The multiband Gutzwiller functional as a self-consistent embedding problem

1. Model and premises

Consider a lattice of N sites with M spin orbitals per site and the Hamiltonian

H = Σ_(i≠j) Σ_αβ t_ij,αβ c†_iα c_jβ + Σ_i H_loc,i.   (1)

The on-site operator H_loc conserves particle number and is otherwise arbitrary. It contains the interaction, the level energies and the chemical potential μ. The Fourier transform of the hopping is a Hermitian M × M matrix ε_k. We work at zero temperature and minimise E = ⟨H⟩/N over the states

|Ψ_G⟩ = 𝒫|Ψ₀⟩,   𝒫 = Π_i P_i,   P_i = Σ_AB Λ_AB |A⟩_i⟨B|_i.   (2)

Here |A⟩ runs over the 2^M Fock states of a site built from the c†_α. The |B⟩ are the Fock states built, in the same order, from quasiparticle operators f†_a, which are orthonormal combinations of the c†_α of that site. With this convention one set of real matrices F_1, …, F_M represents both the c_α on the states |A⟩ and the f_a on the states |B⟩. We write Tr for a trace over the Fock space of a site, tr for a trace over orbital indices, and ⟨…⟩₀ for an average in Ψ₀. The site index is dropped in on-site formulas. The premises are these.

(a) Ψ₀ is a translation-invariant Slater determinant. The eigenvalues n_a of its on-site density matrix Δ_ab = ⟨f†_b f_a⟩₀ lie strictly between 0 and 1. A basis of the f_a in which Δ is diagonal is called natural.

(b) The matrix Λ is the same on every site and connects states of equal particle number.

(c) The trial states obey the Gutzwiller constraints

⟨P†P⟩₀ = 1,   ⟨P†P f†_b f_a⟩₀ = Δ_ab.   (3)

(d) The lattice is hypercubic and its coordination number z tends to infinity. Hopping amplitudes and contractions ⟨f†_ia f_jb⟩₀ between sites r steps apart scale as z^(−r/2), while the number of sites at that distance grows as z^r.

2. Averages in infinite dimensions

By (b), P_i is even in fermion operators, so it commutes with the operators of other sites. An average in Ψ_G is therefore an average in Ψ₀ of a product with one factor per site: P†OP on a site that carries an operator O, and P†P on every other site. Expand each factor in Wick-ordered products :…:, from which all on-site contractions have been subtracted. Wick's theorem then gives diagrams whose lines join different sites, and a term with q fermion operators is a vertex with q legs.

On a site without an operator the expansion reads

P†P = x₀ + Σ_ab x_ab :f†_a f_b: + (terms with four or more legs).   (4)

The first constraint in (3) gives x₀ = 1. The second then becomes ⟨P†P :f†_b f_a:⟩₀ = 0. In the natural basis Wick's theorem evaluates this average as x_ab n_a(1 − n_b), so x_ab = 0 by (a). A site without an operator thus either drops out of a diagram or has at least four lines attached.

The linked-cluster theorem cancels the parts not connected to the operators against the norm of Ψ_G. To the connected diagrams we apply the Metzner–Vollhardt power counting under premise (d), with t_ij counted as a line. Two sites at distance r that are joined by q paths with no line in common bring a factor z^(−qr/2), and the sum over their separation brings z^r. The diagram vanishes in the limit if q ≥ 3 for any pair of its sites.

Since every site has an even number of lines, a surviving diagram consists of closed rings that touch at single sites and form a tree. A tree of two or more rings has at least two end rings, and one of these contains a site with two lines and no operator. A single ring also contains such a site, unless it consists of t_ij and one contraction between i and j. But x_ab = 0 removes every diagram with such a site. What remains is the isolated site for an on-site operator, and a single contraction for a hopping term:

⟨O⟩ = ⟨P†OP⟩₀,   (5)

⟨c†_iα c_jβ⟩ = Σ_ab R_aα R*_bβ ⟨f†_ia f_jb⟩₀.   (6)

Equation (6) holds to the leading order in 1/z that contributes to E. The matrix R is the coefficient of the one-leg vertex in P†c†_αP = Σ_a R_aα f†_a + (terms with three or more legs). To extract it, multiply by f_a from the right and average. The terms with three or more legs cannot be fully contracted with one operator, so in the natural basis

⟨P†c†_α P f_a⟩₀ = n_a R_aα.   (7)

3. The energy functional

On-site averages in Ψ₀ are traces with the reduced density matrix ρ₀ of the site. By Wick's theorem the natural orbitals are occupied independently, so ρ₀ is diagonal in the states |B⟩, with a factor n_a for each occupied and 1 − n_a for each empty orbital. It is invertible by (a). Since F_a empties orbital a and F†_a fills it,

ρ₀^(−1/2) F_a ρ₀^(1/2) = [n_a/(1 − n_a)]^(1/2) F_a,
ρ₀^(−1/2) F†_a ρ₀^(1/2) = [(1 − n_a)/n_a]^(1/2) F†_a.   (8)

Replace Λ by the amplitude matrix φ = Λρ₀^(1/2), which also connects states of equal particle number. By cyclicity of the trace, (5) becomes

⟨O⟩ = Tr(ρ₀Λ†OΛ) = Tr(φ†Oφ).

The first constraint is the case O = 1. The left side of the second is Tr(φ†φ ρ₀^(−1/2) F†_b F_a ρ₀^(1/2)). By (8) this equals Tr(φ†φ F†_b F_a) times the factor [n_a(1 − n_b)/(n_b(1 − n_a))]^(1/2). The factor is 1 for a = b, and for a ≠ b it can be divided out because Δ_ab = 0. The constraints are therefore

Tr(φ†φ) = 1,   Δ^φ_ab ≡ Tr(φ†φ F†_b F_a) = Δ_ab.   (9)

In the same way the left side of (7) is

Tr(φ†F†_α φ ρ₀^(−1/2) F_a ρ₀^(1/2)) = [n_a/(1 − n_a)]^(1/2) Tr(φ†F†_α φ F_a).

Division by n_a gives R_aα = Tr(φ†F†_α φ F_a)/[n_a(1 − n_a)]^(1/2), or in matrix form

R = S⁻¹K,   K_aα = Tr(φ†F†_α φ F_a),   S = [Δ(1 − Δ)]^(1/2).   (10)

Under a unitary change f → Yf of the quasiparticle basis, R and K are multiplied by Y from the left, while Δ, Δ^φ and S are conjugated by Y. Equations (9) and (10) keep their form, so they hold in every basis.

Describe Ψ₀ by the projectors (Q_k)_ab = ⟨f†_kb f_ka⟩₀, for which Δ = N⁻¹ Σ_k Q_k. Inserting (5) and (6) into (1) gives the multiband Gutzwiller functional

E = E_kin + Tr(φ†H_loc φ),
E_kin = N⁻¹ ⟨Ψ₀| Σ_k Σ_ab f†_ka (Rε_kR†)_ab f_kb |Ψ₀⟩ = N⁻¹ Σ_k tr(Q_k Rε_kR†).   (11)

It is to be minimised over Q_k and φ subject to (9), with R given by (10). Because φ commutes with the particle number, the trace of (9) shows that the number of electrons per site equals tr Δ.

4. Stationarity

Through R, the energy (11) is quartic in φ and nonlinear in Δ. We make R and Δ independent variables and enforce their definitions with multipliers: Hermitian matrices λ and λᶜ, a complex matrix D, and a real number E_Φ for the norm. The Lagrange function is

𝓛 = N⁻¹ Σ_k tr(Q_k Rε_kR†) + Tr(φ†H_loc φ)
  + tr[λ(N⁻¹ Σ_k Q_k − Δ)] + tr[λᶜ(Δ^φ − Δ)]
  + tr[D†(K − SR)] + tr[(K† − R†S)D] + E_Φ[1 − Tr(φ†φ)].   (12)

It is linear in Q_k and bilinear in φ† and φ, and no term contains both Q_k and φ. Variation of the multipliers returns the constraints. Four variations remain.

Variation of Ψ₀. The terms with Q_k are N⁻¹ Σ_k tr(Q_k h_k), where

h_k = Rε_kR† + λ.   (13)

An infinitesimal unitary rotation changes Q_k by i[G_k, Q_k] with arbitrary Hermitian G_k, and changes the trace by i tr(G_k[Q_k, h_k]). Stationarity requires [Q_k, h_k] = 0. Thus Ψ₀ is built from eigenvectors of the quasiparticle Hamiltonian h_k.

Variation of R. Treat R and R† as independent. The terms with R† are tr[R†(N⁻¹ Σ_k Q_k Rε_k − SD)], so

D = S⁻¹ N⁻¹ Σ_k Q_k Rε_k.   (14)

Variation of Δ. The terms with Δ are −tr[(λ + λᶜ)Δ] − tr(SX), where X = RD† + DR†. A change δΔ need not commute with Δ, so we find δS by varying S² = Δ − Δ²:

S δS + δS S = δΔ − Δ δΔ − δΔ Δ.

In the natural basis S is diagonal, with entries s_a = [n_a(1 − n_a)]^(1/2), and this equation is solved element by element:

δS_ab = g_ab δΔ_ab,   g_ab = (1 − n_a − n_b)/(s_a + s_b).   (15)

Since g is symmetric, tr(δS X) = Σ_ab g_ab X_ab δΔ_ba. Setting the coefficient of each δΔ_ba to zero gives, in the natural basis and with no sum over indices,

λᶜ_ab = −λ_ab − g_ab X_ab.   (16)

Variation of φ. The complex conjugate of K_aα is Tr(φ†F_α φ F†_a). Every term with φ therefore has the form Tr(φ† …), and differentiation with respect to φ† gives

H_loc φ + Σ_aα (D*_aα F†_α φ F_a + D_aα F_α φ F†_a) + Σ_ab λᶜ_ab φ F†_a F_b = E_Φ φ.   (17)

At fixed multipliers this is a linear eigenvalue problem for the matrix φ.

5. The amplitude matrix as an impurity state

In (17) the matrices F act on φ from both sides. We now turn the action from the right into the action of a second set of fermions. Take one site, the impurity, and add M bath orbitals η_a, one for each c_a, anticommuting with the impurity operators. Let φ̂ be the impurity operator whose matrix is φ, and define

|Ω⟩ = Π_a (c†_a + η†_a)|0⟩,   |Φ⟩ = φ̂|Ω⟩.   (18)

Multiplied out, Ω is a sum of 2^M terms with coefficients ±1. Each pairs an impurity configuration with the complementary bath configuration. These bath configurations are mutually orthogonal, so ⟨Ω|O|Ω⟩ = Tr O for a number-conserving impurity operator O. It follows that ⟨Φ′|Φ⟩ = Tr(φ′†φ).

The state Φ contains M particles. With C(M, m) the binomial coefficient, φ has Σ_m C(M, m)² allowed entries. By Vandermonde's identity this equals C(2M, M), the dimension of the M-particle space of impurity and bath. The map φ → Φ preserves scalar products and joins spaces of equal dimension, so it is unitary.

The operator c†_a + η†_a annihilates Ω because it already occurs in the product and its square vanishes. The operator c_a − η_a annihilates Ω because it anticommutes with every factor. Hence

c_a|Ω⟩ = η_a|Ω⟩,   c†_a|Ω⟩ = −η†_a|Ω⟩.   (19)

Being even, φ̂ commutes with the bath operators. The three kinds of term in (17) then map as follows:

F†_α φ F_a → c†_α φ̂ c_a|Ω⟩ = c†_α η_a|Φ⟩,
F_α φ F†_a → c_α φ̂ c†_a|Ω⟩ = −c_α η†_a|Φ⟩ = η†_a c_α|Φ⟩,
φ F†_a F_b → φ̂ c†_a η_b|Ω⟩ = −φ̂ η_b c†_a|Ω⟩ = η_b η†_a|Φ⟩.   (20)

Equation (17) becomes H_emb|Φ⟩ = E_Φ|Φ⟩, with the embedding Hamiltonian

H_emb = H_loc + Σ_aα (D*_aα c†_α η_a + D_aα η†_a c_α) + Σ_ab λᶜ_ab η_b η†_a.   (21)

This is an Anderson impurity model with the full on-site Hamiltonian and one bath level per spin orbital. Its hybridisation is D, and its bath energies are the eigenvalues of −λᶜ. Taking the scalar product of (20) with Φ turns (9) and (10) into conditions on the normalised impurity state:

⟨Φ|c†_α η_a|Φ⟩ = (SR)_aα,   ⟨Φ|η_a η†_b|Φ⟩ = Δ_ab.   (22)

6. Ground states and the closed set of equations

Stationarity makes Φ an eigenstate of H_emb. Suppose that it is the ground state in the M-particle space, and let Φ′ be any other normalised state of that space which obeys (22) with the same R and Δ. The hybridisation and bath terms of (21) have equal averages in the two states, since (22) fixes them. The Rayleigh–Ritz inequality for H_emb therefore reduces to

⟨Φ′|H_loc|Φ′⟩ ≥ ⟨Φ|H_loc|Φ⟩.

Likewise the Fermi sea Q_k = θ(−h_k), with θ the step function, minimises Σ_k tr(Q_k h_k). The term tr(λΔ) is the same for all determinants with the same Δ, so among them the Fermi sea minimises E_kin. A solution in which both Ψ₀ and Φ are ground states thus has the lowest E at its R and Δ. Our last premise is:

(e) The minimum of E is a stationary point of 𝓛 on this ground-state branch.

Under premises (a) to (e) the variational problem is the following self-consistent embedding problem.

Step 1. From R and λ form h_k by (13), fill its negative levels, and compute Δ = N⁻¹ Σ_k θ(−h_k).

Step 2. Compute D from (14) and λᶜ from (16).

Step 3. Find the M-particle ground state Φ of (21).

Step 4. Require (22). These are 3M² real equations for the 3M² real parameters in R and λ. Solutions related by a change of quasiparticle basis describe the same state, and among inequivalent solutions the one of lowest E is taken.

The interaction enters through step 3, and the lattice through steps 1 and 2. The two energies are related: by (22) and (14), tr(D†K) = tr[(SD)†R] = E_kin. The hybridisation term of (21) consequently has the average 2E_kin, and subtracting it and the bath term from E_Φ leaves ⟨H_loc⟩. Equation (11) becomes

E = E_Φ − E_kin − tr(λᶜΔ).   (23)

7. Identity with slave-boson mean-field theory

The rotationally invariant slave-boson representation uses fermions f_a and one boson χ_AB for each pair of Fock states of equal particle number. A physical state A with m electrons is represented by C(M, m)^(−1/2) Σ_B χ†_AB|vac⟩|B⟩. These states obey the constraints

Σ_AB χ†_AB χ_AB = 1,
Σ_ABB′ χ†_AB′ χ_AB ⟨B|f†_b f_a|B′⟩ = f†_b f_a.   (24)

The on-site Hamiltonian is represented by Σ ⟨A|H_loc|A′⟩ χ†_AB χ_A′B. The creation operator c†_α adds a particle to both boson labels and creates a fermion. Up to a normalising factor it is represented by Σ ⟨A|c†_α|A′⟩⟨B′|f_a|B⟩ χ†_AB χ_A′B′ f†_a. Both sums run over all repeated labels.

The mean-field theory is defined by three prescriptions. The bosons are replaced by site-independent complex numbers φ_AB. The constraints are imposed on average in a Slater determinant. The normalising factor is taken to be the matrix [Δ(1 − Δ)]^(−1/2), which gives R = 1 for the uncorrelated amplitudes φ = ρ₀^(1/2), as (7) shows with P = 1 and f = c.

With these prescriptions (24) becomes (9), and the on-site energy becomes Tr(φ†H_loc φ). The coefficient of f†_a in c†_α becomes Tr(φ†F†_α φ F_a) = K_aα before normalisation, and R_aα of (10) after it. Variables, constraints and energy coincide with those of (11). The slave-boson mean-field theory and the infinite-dimensional Gutzwiller theory therefore have the same stationary points, and the boson condensate is the impurity wave function Φ.

8. Quasiparticle weight

Let u_kν be an eigenvector of h_k with eigenvalue E_kν, and let f†_kν = Σ_a (u_kν)_a f†_ka. Since 𝓛 is stationary in the other variables, filling one empty level changes the total energy NE by E_kν for large N. The corresponding trial state is 𝒫f†_kν|Ψ₀⟩.

In its overlap with c†_kα|Ψ_G⟩, the operator f_kν supplies a single line. By the counting of section 2, this line ends on the one-leg vertex of P†c†_αP, because a detour through another site would need a two-leg vertex. For the same reason the state has the same norm as Ψ_G. The normalised overlap is thus (u†_kν R)_α, and removal of an electron from a filled level gives its complex conjugate. Define the coherent Green function as the sum of these poles:

G(k, ω) = Σ_ν R†u_kν u†_kν R/(ω − E_kν) = R†(ω − h_k)⁻¹R.   (25)

For invertible R this gives G⁻¹ = R⁻¹(ω − λ)(R†)⁻¹ − ε_k. Write G⁻¹ = ω − ε_k − Σ(ω), so that the self-energy Σ includes the on-site levels and μ. Then Σ is independent of k and linear in ω, and the quasiparticle weight matrix is

Z = (1 − ∂Σ/∂ω)⁻¹ = R†R.   (26)

It is unchanged by R → YR and so does not depend on the quasiparticle basis.

9. Illustration: a model of the α–γ volume collapse of cerium

We model the collapse by a band of 4f electrons whose width grows under compression. All parameters of this section are assumed, and the results are those of the model. Take M = 6 equivalent spin orbitals and one electron per site. The matrix ε_k is proportional to the unit matrix, with a flat density of states 1/W per spin orbital between −W/2 and W/2. A site with m electrons has energy Um(m − 1)/2 − μm for m ≤ 2, and states with m ≥ 3 are excluded. We seek the solution that keeps the symmetry among the orbitals. All orbital matrices are then numbers, R can be chosen real and non-negative, Δ = n = 1/M, and S = s = [n(1 − n)]^(1/2).

The band is filled up to ε_F = W(n − 1/2), and the integral of ε/W over the filled part is −Ws²/2. The condition that h_k vanish at ε_F, together with (14) and (11), gives

λ = R²W(1/2 − n),   D = −WsR/2 = −WK/2,   E_kin = −MWK²/2.   (27)

In (16), g = (1 − 2n)/(2s) and X = 2RD = −WsR². Hence gX = −λ and λᶜ = 0.

A symmetric φ has the form Σ_m v_m Π_m/C(M, m)^(1/2), where Π_m projects on the states with m electrons. Since Σ_a F†_a Π_m F_a = (m + 1)Π_(m+1), the operator Σ_a c†_a η_a connects the normalised states m and m + 1 with amplitude [(m + 1)(M − m)]^(1/2). With κ₀ = √M and κ₁ = √(2(M − 1)), the eigenvalue equation of (21) reads

κ₀D v₁ = E_Φ v₀,
κ₀D v₀ − μv₁ + κ₁D v₂ = E_Φ v₁,
κ₁D v₁ + (U − 2μ)v₂ = E_Φ v₂.   (28)

For D < 0 the Perron–Frobenius theorem identifies the solution with positive v_m as the ground state of (28). It is also the ground state of the whole M-particle space. Indeed Σ_a c†_a η_a is the raising operator of a pseudospin with z component m − M/2, and the symmetric states belong to the multiplet of largest pseudospin, which has the largest off-diagonal elements and the same diagonal ones.

Normalisation and unit filling give v₀² = v₂² = d and v₁² = 1 − 2d, where d is the probability of double occupancy. With κ = κ₀ + κ₁, condition (22) becomes

K = sR = (κ/M)[d(1 − 2d)]^(1/2).   (29)

Divide the three equations (28) by v₀, v₁ and v₂ respectively, add the first and third, and subtract twice the second. This eliminates μ and E_Φ and leaves U = −κD(1 − 4d)/[d(1 − 2d)]^(1/2). Inserting D from (27) and (29) closes the loop: U = U_c(1 − 4d), with U_c = κ²W/(2M). The first two equations then give E_Φ = −κW(1 − 2d)/(2κ₀) and μ = −E_Φ − U_c d.

The energy per site without the chemical-potential term is E_f = E + μ = −U_c d(1 − 2d) + Ud. For u = U/U_c < 1 the self-consistent d is the minimum of this parabola, and

d = (1 − u)/4,   Z = κ²(1 − u²)/[8(M − 1)],   E_f = −U_c(1 − u)²/8.   (30)

For u ≥ 1 the minimum lies at d = 0, where Z = E_f = 0. The point u = 1 is the Brinkman–Rice transition, at which D vanishes and the impurity decouples from its bath.

Now let the width depend on the volume V per site as W = W₀(V₀/V)². Then u = x², where x = V/V_c and V_c = V₀[κ²W₀/(2MU)]^(1/2). Represent all other contributions to the energy by an assumed elastic term with equilibrium volume V₀ and bulk modulus B₀. For x < 1 the total energy, the pressure p = −dE_tot/dV and the bulk modulus B = −V dp/dV are

E_tot = B₀V₀[(V₀/V)⁴/20 + V/(5V₀) − 1/4] − (U/8)(1/x − x)²,   (31)

p = (B₀/5)[(V₀/V)⁵ − 1] − (U/(4V_c))(x⁻³ − x),   (32)

B = B₀(V₀/V)⁵ − (U/(4V_c))(3x⁻³ + x).   (33)

For x > 1 the terms containing U are absent. The pressure is continuous at V_c, but the bulk modulus drops by U/V_c on entering the metal. If U/V_c > B₀(V₀/V_c)⁵, the metal is mechanically unstable just below V_c. By (33), x⁵B rises monotonically as x decreases and becomes positive, so there is a single unstable interval. When E_tot(V) has a common tangent across this interval, we call the metallic phase at the small-volume end of the tangent α and the localised phase at its large-volume end γ. Their volumes follow from equality of p and of the enthalpy E_tot + pV.

Take the assumed values U = 6 eV, W₀ = 2 eV, V₀ = 35 Å³ and B₀ = 15 GPa. Then U_c = 2.62 W and V_c = 32.7 Å³. The drop U/V_c = 29.4 GPa exceeds the elastic modulus of 21.0 GPa at that volume, so the metal has an unstable interval. For these values the common tangent exists, and the transition is of first order. The two phases coexist at p = 0.81 GPa, with these properties:

α phase: V = 27.5 Å³, W = 3.25 eV, u = 0.704, d = 0.074, Z = 0.40.
γ phase: V = 33.4 Å³, W = 2.20 eV, u = 1.04, d = 0, Z = 0.

The volume V per site is varied in the figure, which shows the pressure (32) at fixed U = 6 eV, W₀ = 2 eV, V₀ = 35 Å³ and B₀ = 15 GPa. Under compression the pressure of the localised phase rises to a cusp at the Brinkman–Rice point V_c = 32.7 Å³, falls across the unstable interval of the metal, and then rises again. The horizontal line at 0.81 GPa joins the α and γ phases and cuts off equal areas above and below the curve, so the first-order transition jumps over both V_c and the unstable interval.

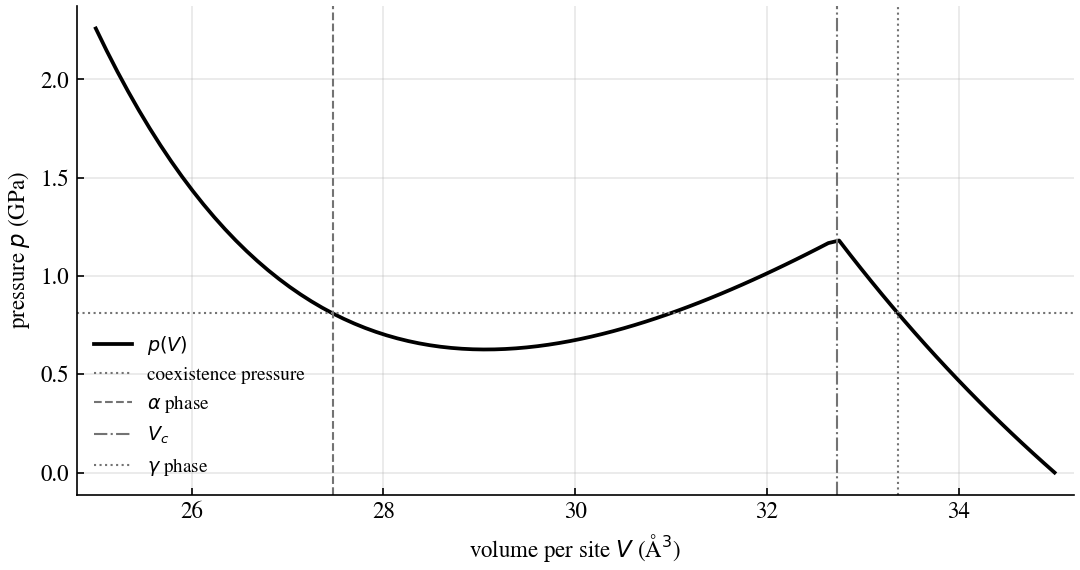

In the α phase the embedding problem has D = −0.381 eV, μ = 2.54 eV and the ground-state energy E_Φ = −3.17 eV. With E_kin = −0.537 eV, equation (23) gives E_f = E_Φ − E_kin + μ = −0.093 eV, in agreement with (30). At the coexistence pressure the model passes from γ to α with a loss of 18 % of its volume, while the hybridisation of the impurity jumps from zero to a finite value and the quasiparticle weight from 0 to 0.40.